Dear colleague,

When a collision emits a photon whose energy tends to zero, its amplitude becomes the amplitude without the photon times a factor fixed by the charges and velocities of the incoming and outgoing particles. I derive this eikonal factor for you in six problems, and apply it in two more to your 100 keV electrons deflected by gold nuclei.

I use $\hbar=c=1$, the metric $(+,-,-,-)$ and Heaviside--Lorentz units with $e>0$ and $e^2=4\pi\alpha$. The interaction is $\mathcal{L}=-j^\mu A_\mu$, and a particle has charge $Qe$, so that $Q=-1$ for the electron. The diagrams of a process sum to $i\mathcal{M}$, and states are normalised by $\langle p'|p\rangle=2E(2\pi)^3\delta^3(\mathbf{p}'-\mathbf{p})$. The photon has momentum $k=\omega(1,\mathbf{n})$ with $|\mathbf{n}|=1$, and polarisation $\epsilon$ with $k\cdot\epsilon=0$. The soft limit is $\omega\to0$ at fixed $\mathbf{n}$.

There are three premises. We work with tree diagrams. The $n$ external particles of the process without the photon, whose amplitude is $\mathcal{M}_0$, are massive. No internal line of that process is on its mass shell at the momenta considered, so its diagrams are smooth functions of the momenta of their legs.

\subsection*{Problem 1. A spinless line}

Attach the photon to an external spinless particle of mass $m$, charge $Qe$ and momentum $p=E(1,\boldsymbol{\beta})$. Find the leading term for an outgoing and for an incoming particle.

\textbf{Solution.} The vertex between momenta $p_1$ and $p_2$ is $-ieQ(p_1+p_2)^\mu$, and the propagator at momentum $\ell$ is $i/(\ell^2-m^2)$. An outgoing particle carries $p+k$ before the emission; an incoming one carries $p-k$ after it. Since $p^2=m^2$ and $k^2=0$,
\begin{equation}
(p\pm k)^2-m^2=\pm2\,p\cdot k,\qquad p\cdot k=\omega E\,(1-\mathbf{n}\cdot\boldsymbol{\beta}).
\label{eq:den}
\end{equation}
A massive particle has $|\boldsymbol{\beta}|<1$, so $p\cdot k$ is positive and proportional to $\omega$ in every direction. Put $\eta=+1$ for an outgoing line and $\eta=-1$ for an incoming one. With $k\cdot\epsilon^*=0$, the two cases give
\begin{equation}
(-ieQ)\,(2p+\eta k)\cdot\epsilon^*\,\frac{i}{2\eta\,p\cdot k}\,\mathcal{M}_0(p+\eta k)
=e\,\eta Q\,\frac{p\cdot\epsilon^*}{p\cdot k}\,\mathcal{M}_0(p+\eta k).
\label{eq:scalar}
\end{equation}
Smoothness gives $\mathcal{M}_0(p+\eta k)=\mathcal{M}_0(p)+O(\omega)$. The leading term is therefore of order $1/\omega$, and the shift of the argument contributes at order $\omega^0$.

\subsection*{Problem 2. A Dirac line}

Repeat the calculation for a particle of spin $1/2$, and find the order at which its spin enters.

\textbf{Solution.} The vertex is $-ieQ\gamma^\mu$ and the propagator is $i(\not\!\ell+m)/(\ell^2-m^2)$, where $\not\!\ell=\gamma^\mu\ell_\mu$. Write $\mathcal{M}_0=\bar u(p)\Gamma(p)$ for an outgoing particle and $\mathcal{M}_0=\Gamma(p)u(p)$ for an incoming one, with $\Gamma$ standing for the rest of the amplitude in each case. Then
\begin{equation}
\mathcal{M}_{\rm out}=eQ\,\bar u\,\frac{\not\!\epsilon^{\,*}(\not\!p+\not\!k+m)}{2\,p\cdot k}\,\Gamma(p+k),\qquad
\mathcal{M}_{\rm in}=-eQ\,\Gamma(p-k)\,\frac{(\not\!p-\not\!k+m)\not\!\epsilon^{\,*}}{2\,p\cdot k}\,u.
\label{eq:dirac}
\end{equation}
Move $\not\!p$ next to the spinor with $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$. The Dirac equations $\bar u(\not\!p-m)=0$ and $(\not\!p-m)u=0$ then remove the mass terms:
\begin{equation}
\mathcal{M}_{\rm out}=eQ\,\bar u\,\frac{2\,p\cdot\epsilon^*+\not\!\epsilon^{\,*}\!\not\!k}{2\,p\cdot k}\,\Gamma(p+k),\qquad
\mathcal{M}_{\rm in}=-eQ\,\Gamma(p-k)\,\frac{2\,p\cdot\epsilon^*-\not\!k\not\!\epsilon^{\,*}}{2\,p\cdot k}\,u.
\end{equation}
The first term in each numerator is a multiple of the unit matrix and reproduces the factor in (\ref{eq:scalar}). The second acts on the spin, but its power of $k$ cancels the one in the denominator. The spin thus enters at order $\omega^0$.

\subsection*{Problem 3. Any spin, and the sum of all diagrams}

Extend the result to any spin, assuming that the matrix element of the conserved current between one-particle states is continuous at zero momentum transfer. Then add all diagrams.

\textbf{Solution.} At its pole, a propagator is $i/(\ell^2-m^2)$ times a sum over the spin states of the particle. The coefficient of $1/\omega$ therefore contains the vertex $-i\epsilon^*_\mu\langle p,s'|j^\mu(0)|p,s\rangle$, where $s$ and $s'$ label spin states.

Evaluate it in the rest frame. The space integral of $j^0$ is the charge operator, so our normalisation gives $\langle j^0\rangle=2meQ\,\delta_{s's}$. For a small momentum transfer $\Delta$, current conservation reads $\Delta_\mu\langle p+\Delta,s'|j^\mu(0)|p,s\rangle=0$. Here $\Delta^0$ is of second order in the spatial transfer, so the first-order terms require the component of $\langle\mathbf{j}\rangle$ along that transfer to vanish. Its direction is arbitrary, hence $\langle\mathbf{j}\rangle=0$. Boosting back,
\begin{equation}
\langle p,s'|j^\mu(0)|p,s\rangle=2eQ\,p^\mu\,\delta_{s's}.
\end{equation}
This is the spinless vertex at $k=0$. It holds for antiparticles too, each with its own charge.

In the remaining diagrams the photon leaves an internal line or a vertex. By the third premise their denominators stay finite as $\omega\to0$, so they are of order $\omega^0$. The adjustment of the external momenta by $O(\omega)$, needed to conserve four-momentum, contributes at that order as well. Summing over the external lines, we obtain
\begin{equation}
\mathcal{M}(n+\gamma)=e\,\mathcal{M}_0\,J\cdot\epsilon^*+O(\omega^0),\qquad
J^\mu=\sum_{i=1}^{n}\eta_iQ_i\,\frac{p_i^\mu}{p_i\cdot k}.
\label{eq:soft}
\end{equation}
The eikonal factor $eJ\cdot\epsilon^*$ is independent of the spins. The energies cancel between numerator and denominator, so at given $k$ it depends on the particles through their charges and velocities.

\subsection*{Problem 4. Gauge invariance}

Find the condition under which the leading term is unchanged by $\epsilon\to\epsilon+\lambda k$, and sum its square over polarisations.

\textbf{Solution.} Write $\mathcal{M}(n+\gamma)=\epsilon^*_\mu\mathcal{M}^\mu$. Invariance means $k_\mu\mathcal{M}^\mu=0$. Contraction with $k$ cancels each denominator in (\ref{eq:soft}):
\begin{equation}
k\cdot J=\sum_i\eta_iQ_i,\qquad
k_\mu\mathcal{M}^\mu=e\,\mathcal{M}_0\sum_i\eta_iQ_i+O(\omega).
\label{eq:ward}
\end{equation}
The remainder vanishes with $\omega$ and cannot cancel the constant term. For $\mathcal{M}_0\neq0$, the leading term is therefore gauge invariant if and only if
\begin{equation}
\sum_i\eta_iQ_i=0,
\label{eq:charge}
\end{equation}
that is, if the outgoing charge equals the incoming charge.

Now take the third axis along $\mathbf{n}$ and the two polarisations along the first and second axes. The vector $J$ is real, and $k\cdot J=0$ gives $J^0=J^3$. Hence
\begin{equation}
\sum_{\rm pol}|J\cdot\epsilon^*|^2=(J^1)^2+(J^2)^2=-J_\mu J^\mu.
\label{eq:pol}
\end{equation}

\subsection*{Problem 5. The classical current}

Let point charges move uniformly towards the origin, meet there at time zero, and leave uniformly with the outgoing momenta. Compute the Fourier transform of their current and compare it with $J$.

\textbf{Solution.} Parametrise each path by $x=p_i\tau$, with $\tau<0$ for incoming and $\tau>0$ for outgoing particles. The current is
\begin{equation}
j^\mu(x)=e\sum_iQ_i\,p_i^\mu\int_{\eta_i\tau>0}d\tau\;\delta^4(x-p_i\tau).
\end{equation}
To define its transform, insert a factor $\exp(-\kappa|\tau|)$ with $\kappa>0$. Each path contributes
\begin{equation}
\int_{\eta_i\tau>0}d\tau\,\exp(i\tau\,p_i\cdot k-\kappa|\tau|)=\frac{i\eta_i}{p_i\cdot k+i\eta_i\kappa}.
\end{equation}
By (\ref{eq:den}), $p_i\cdot k>0$, so we may let $\kappa\to0$:
\begin{equation}
\tilde\jmath^{\,\mu}(k)=\int d^4x\,\exp(ik\cdot x)\,j^\mu(x)=ie\,J^\mu.
\end{equation}
Couple this prescribed current to the quantised field. With $\langle k,\epsilon|A_\mu(x)|0\rangle=\epsilon^*_\mu\exp(ik\cdot x)$, the first-order amplitude for creating one photon is
\begin{equation}
-i\int d^4x\,j^\mu(x)\,\langle k,\epsilon|A_\mu(x)|0\rangle=-i\,\epsilon^*\cdot\tilde\jmath=e\,J\cdot\epsilon^*.
\end{equation}
The eikonal factor is thus the Fourier transform of the current of suddenly deflected charges, projected on the polarisation and multiplied by the $-i$ of perturbation theory.

\subsection*{Problem 6. The number of photons}

An electron is deflected through an angle $\theta$ at constant speed $\beta$ by a partner that stays at rest. Find the number of soft photons per deflection, first by direction and then in total.

\textbf{Solution.} As $\omega\to0$ the phase space of the other particles tends to that of the process without the photon. The ratio $dN$ of the radiative to the nonradiative cross section is then the squared eikonal factor times $d^3k/[2\omega(2\pi)^3]$. Using (\ref{eq:pol}) and $e^2=4\pi\alpha$,
\begin{equation}
dN=\frac{\alpha}{4\pi^2}\,W(\mathbf{n})\,\frac{d\omega}{\omega}\,d\Omega,\qquad W=-\omega^2J_\mu J^\mu.
\label{eq:dN}
\end{equation}
The two terms of the partner cancel in $J$. The electron, with momenta $p$ before and $p'$ after, leaves $J=p/(p\cdot k)-p'/(p'\cdot k)$, which satisfies (\ref{eq:charge}). With $D=1-\mathbf{n}\cdot\boldsymbol{\beta}$ and $D'=1-\mathbf{n}\cdot\boldsymbol{\beta}'$, the transverse and covariant forms of (\ref{eq:pol}) are
\begin{equation}
W=\left|\mathbf{n}\times\left(\frac{\boldsymbol{\beta}'}{D'}-\frac{\boldsymbol{\beta}}{D}\right)\right|^2
=\frac{2(1-\beta^2\cos\theta)}{DD'}-\frac{1-\beta^2}{D^2}-\frac{1-\beta^2}{D'^2}.
\label{eq:W}
\end{equation}

For any vector $\mathbf{v}$ of length $v<1$, the average over photon directions is
\begin{equation}
\left\langle\frac{1}{(1-\mathbf{n}\cdot\mathbf{v})^2}\right\rangle=\frac12\int_{-1}^{1}\frac{dz}{(1-vz)^2}=\frac{1}{1-v^2}.
\end{equation}
Each of the last two fractions in (\ref{eq:W}) therefore averages to 1. For the first, combine the denominators with a Feynman parameter:
\begin{equation}
\frac{1}{DD'}=\frac12\int_{-1}^{1}\frac{dy}{(1-\mathbf{n}\cdot\mathbf{v}_y)^2},\qquad
\mathbf{v}_y=\frac{\boldsymbol{\beta}+\boldsymbol{\beta}'}{2}+y\,\frac{\boldsymbol{\beta}-\boldsymbol{\beta}'}{2}.
\end{equation}
The two parts of $\mathbf{v}_y$ are orthogonal, so $1-v_y^2=a^2-b^2y^2$, with $a=[1-\beta^2\cos^2(\theta/2)]^{1/2}$ and $b=\beta\sin(\theta/2)$. Also $1-\beta^2\cos\theta=a^2+b^2$ and $1-\beta^2=a^2-b^2$. Define $\chi$ by $\tanh(\chi/2)=b/a$. Then
\begin{equation}
\left\langle\frac{1-\beta^2\cos\theta}{DD'}\right\rangle
=\frac{a^2+b^2}{ab}\,\mathrm{artanh}\frac{b}{a}=\chi\coth\chi,\qquad
\cosh\chi=\frac{1-\beta^2\cos\theta}{1-\beta^2}.
\label{eq:chi}
\end{equation}
Thus $\langle W\rangle=2(\chi\coth\chi-1)$, and integration of (\ref{eq:dN}) over the solid angle $4\pi$ gives
\begin{equation}
dN=\mathcal{A}\,\frac{d\omega}{\omega},\qquad \mathcal{A}=\frac{2\alpha}{\pi}\,(\chi\coth\chi-1).
\label{eq:A}
\end{equation}
Between $\omega_1$ and $\omega_2$ the photon number is $\mathcal{A}\ln(\omega_2/\omega_1)$ and the radiated energy is $\mathcal{A}(\omega_2-\omega_1)$. As $\omega_1\to0$ the number diverges logarithmically, while the energy stays finite.

\subsection*{Problem 7. The gold nucleus and the soft limit}

Your electron has kinetic energy 100 keV and is elastically deflected by 90$^\circ$. Treat the gold nucleus as a bare point charge with $Z$ = 79 and mass $M$ = 197 amu, initially at rest, and keep the first order in its field, that is, in $Z\alpha$ = 0.576. (a) Bound the nuclear contribution to $J$. (b) For a photon of 1 keV emitted normal to the scattering plane, compare the eikonal result with the full tree amplitude.

\textbf{Solution.} Let the electron arrive along $x$ and leave along $y$. With $m$ = 511 keV, it has $E/m$ = 1.196, speed $\beta$ = 0.548 and momentum $P=|\mathbf{p}|$ = 335 keV. Along the normal $z$ we have $D=D'=1$, so (\ref{eq:W}) gives $W=2\beta^2$.

(a) To leading order in $1/M$ the nucleus recoils with momentum $\sqrt2P$. Its kinetic energy is $P^2/M$ = 0.61 eV and its speed $V=\sqrt2P/M$ corresponds to 774 m/s. By Problem 3 we need not know its spin. For polarisations with $\epsilon^0=0$, its incoming term in $J\cdot\epsilon^*$ vanishes, and its outgoing term is at most $ZV/[\omega(1-V)]$ in modulus. This bound is 0.026 per cent of the electron's amplitude $\sqrt2\beta/\omega$ along the normal. From here on I take the nucleus as static.

(b) In the static Coulomb field, $\mathcal{M}_0=Ze^2\,\bar u(p')\gamma^0u(p)/q^2$, where $q$ is the modulus of the three-momentum transfer. Here $q^2=2P^2\neq0$, so the third premise holds. The two diagrams (\ref{eq:dirac}) give
\begin{equation}
\mathcal{M}=-\frac{Ze^3}{q^2}\,\bar u(p')\,\mathcal{O}\,u(p),\qquad
\mathcal{O}=\frac{\not\!\epsilon^{\,*}(\not\!p\,'+\not\!k+m)\gamma^0}{2\,p'\cdot k}-\frac{\gamma^0(\not\!p-\not\!k+m)\not\!\epsilon^{\,*}}{2\,p\cdot k}.
\end{equation}
Now $E'=E-\omega$ and $P'=(E'^2-m^2)^{1/2}$. The three momenta are mutually perpendicular, so $p\cdot k=E\omega$, $p'\cdot k=E'\omega$ and $q^2=P^2+P'^2+\omega^2$. Summing over electron spins and over the polarisations $x$ and $y$, the trace theorems give
\begin{equation}
\sum_{\rm pol}\mathrm{Tr}\left[(\not\!p\,'+m)\,\mathcal{O}\,(\not\!p+m)\,\gamma^0\mathcal{O}^\dagger\gamma^0\right]=\frac{2B}{\omega^2},
\end{equation}
where
\begin{equation}
B=\frac{P'^2}{E'^2}(4E^2-q^2)+\frac{P^2}{E^2}(4E'^2-q^2)+\frac{2\omega^2(P^2+P'^2)}{EE'}.
\end{equation}
The elastic trace, with $\gamma^0$ in place of $\mathcal{O}$, is $4(E^2+m^2)$. The electron's phase space supplies a factor $P'/P$ in the ratio of cross sections. The tree amplitude therefore replaces $W$ in (\ref{eq:dN}) by
\begin{equation}
W_{\rm tree}=2\beta^2\,\frac{P'}{P}\left(\frac{2P^2}{q^2}\right)^2\frac{B}{B_0},\qquad B_0=4\beta^2(E^2+m^2).
\end{equation}
Each of the three factors after $2\beta^2$ tends to 1 as $\omega\to0$, which recovers the eikonal value. At 1 keV they are 0.9945, 1.0110 and 0.9952. For this direction and energy, the tree cross section is thus 1.0006 times the eikonal one.

\subsection*{Problem 8. The eikonal photon yield}

For the same deflection, use the eikonal factor to find the angular pattern and the total yield of photons between $\omega_1$ = 0.1 keV and $\omega_2$ = 1 keV.

\textbf{Solution.} The nuclear charge enters through $\mathcal{M}_0$ and has cancelled from the number of photons per deflected electron. In the scattering plane put $\mathbf{n}=(\cos\phi,\sin\phi,0)$, with $\phi$ measured from the beam towards the outgoing electron. Both velocities lie in this plane, so photons emitted in it are linearly polarised along $(-\sin\phi,\cos\phi,0)$. Projecting on that vector in (\ref{eq:W}),
\begin{equation}
W=\beta^2\left[\frac{\cos\phi}{1-\beta\sin\phi}+\frac{\sin\phi}{1-\beta\cos\phi}\right]^2
=\frac{\beta^2(\cos\phi+\sin\phi-\beta)^2}{(1-\beta\cos\phi)^2(1-\beta\sin\phi)^2}.
\end{equation}
The incoming and outgoing amplitudes cancel where $\cos\phi+\sin\phi=\beta$, that is, at $\phi=\pi/4\pm\arccos(\beta/\sqrt2)$. The leading term therefore vanishes at 112.2$^\circ$ and at -22.2$^\circ$.

The interference of the incoming and outgoing amplitudes shapes the whole pattern in the scattering plane, as the plot of $W$ against $\phi$ shows for your 100 keV electron ($\beta$ = 0.548) deflected by 90$^\circ$. The other two curves are the squares of the separate amplitudes for the same polarisation, with $\epsilon^0=0$; they cross at the two zeros, where the amplitudes are equal and opposite. On the bisector the amplitudes are equal and add, so $W$ peaks at 1.60, four times the square of either.

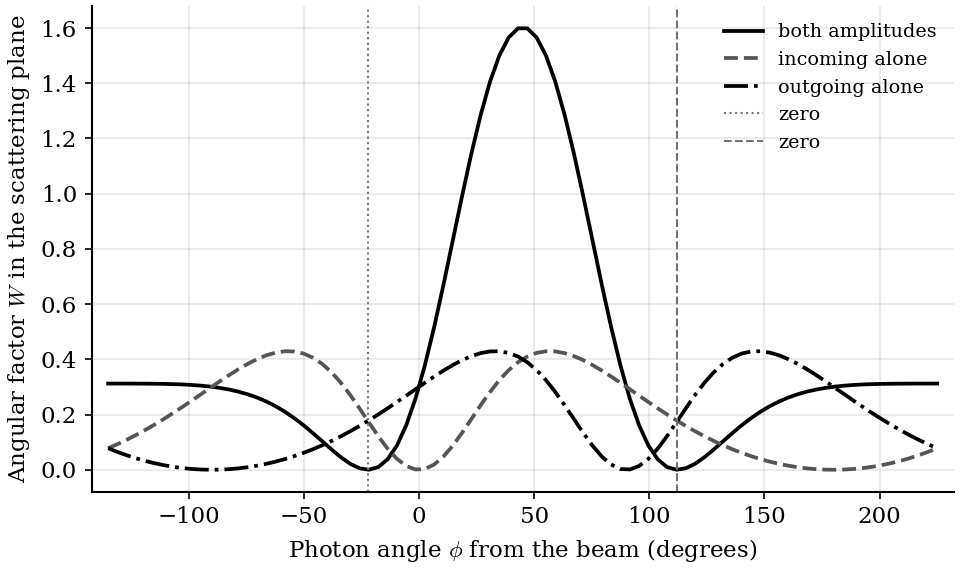

By (\ref{eq:dN}), the number of photons per steradian in your window is $(\alpha/4\pi^2)\,W\ln(\omega_2/\omega_1)$. The last column gives it per million deflected electrons.

\begin{center}
\begin{tabular}{lccc}
Direction & Formula for $W$ & $W$ & Photons per steradian \\
\hline
Along the beam, $\phi=0$ & $\beta^2$ & 0.301 & 128 \\
Normal to the plane & $2\beta^2$ & 0.601 & 256 \\
Bisector, $\phi=\pi/4$ & $2\beta^2/(1-\beta/\sqrt2)^2$ & 1.60 & 682 \\
\end{tabular}
\end{center}

For the total, $\cos\theta=0$ in (\ref{eq:chi}) gives $\cosh\chi=E^2/m^2$ = 1.430. Hence $\chi$ = 0.897 and $\chi\coth\chi-1$ = 0.255. By (\ref{eq:A}), $\mathcal{A}$ amounts to 1.18 photons per thousand deflected electrons per unit of $\ln\omega$. Between 0.1 keV and 1 keV, the eikonal factor thus gives you 2.72 photons per thousand deflected electrons, with a mean radiated energy of 1.06 eV per deflection.